# Reading a time step from two arrows

## What is drawn

The horizontal axis gives the variance $s$ of a particle's position density, from 0 to 0.7 $\hbar/(m\omega)$. The vertical axis gives energy, from 0.3 to 1.1 $\hbar\omega$.

A thick green curve plunges from the upper left, flattens, touches a horizontal grey dash-dotted line at $s=0.5$, then rises slightly. The grey line marks the true ground-state energy, 0.5.

A straight magenta line descends from energy 1.0 at the left edge. It touches the green curve at a black dot, at $s=0.25$, and otherwise stays below it. A black square marks where it crosses the grey line.

Dotted verticals drop from dot and square. Near the bottom, two double-headed arrows lie end to end: $s_0$ runs from zero to the dot's vertical, $s-s_0$ from there to the square's. The first is three times as long as the second.

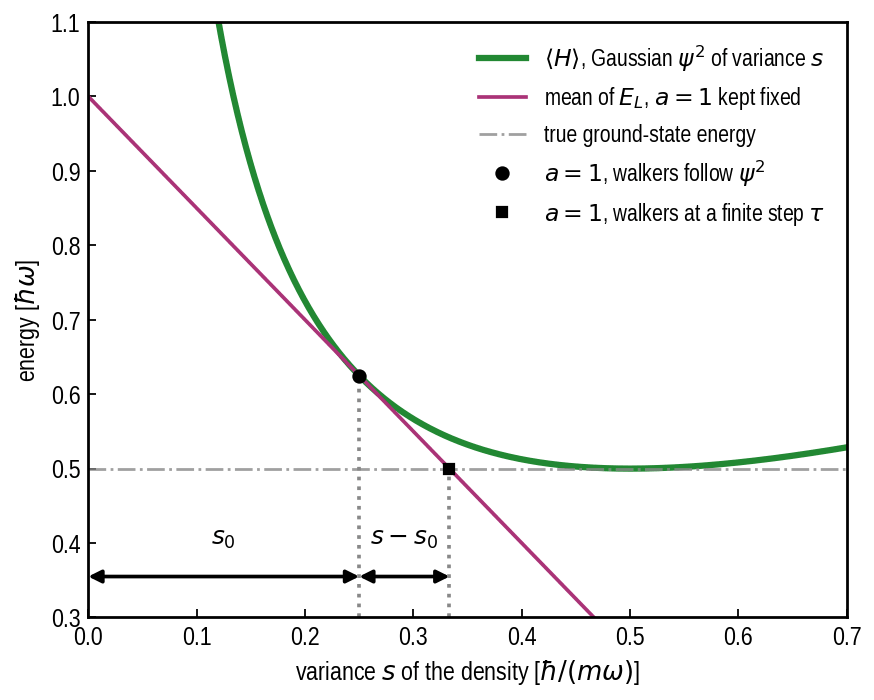

## What the arrows reveal

The system is a harmonic oscillator in one dimension, with the trial function $\psi=e^{-ax^2}$ and $a=1\,m\omega/\hbar$. Random walkers should sample $\psi^2$, whose variance is $s_0$. Each step of duration $\tau$ pulls them inwards and adds random noise. Every move is accepted.

In units with $\hbar=m=\omega=1$, noise adds variance $\tau$ per step, while the pull removes $4a\tau(1-a\tau)s$. Setting these equal, with $s_0=1/(4a)$, gives

$$a\tau=\frac{s-s_0}{s}.$$

So the unplotted time step is the short arrow divided by both arrows together: one part in four. With $a=1$, $\tau\approx0.25/\omega$.

At this step, the wrong density gives exactly the right ground-state energy. A somewhat longer step widens the density further, and the estimate slides down the magenta line, below the true energy. No law is broken: the green curve, which obeys the lower bound, changes $\psi$ along with the density. The magenta line keeps the energy formula for $a=1$ and changes only the density.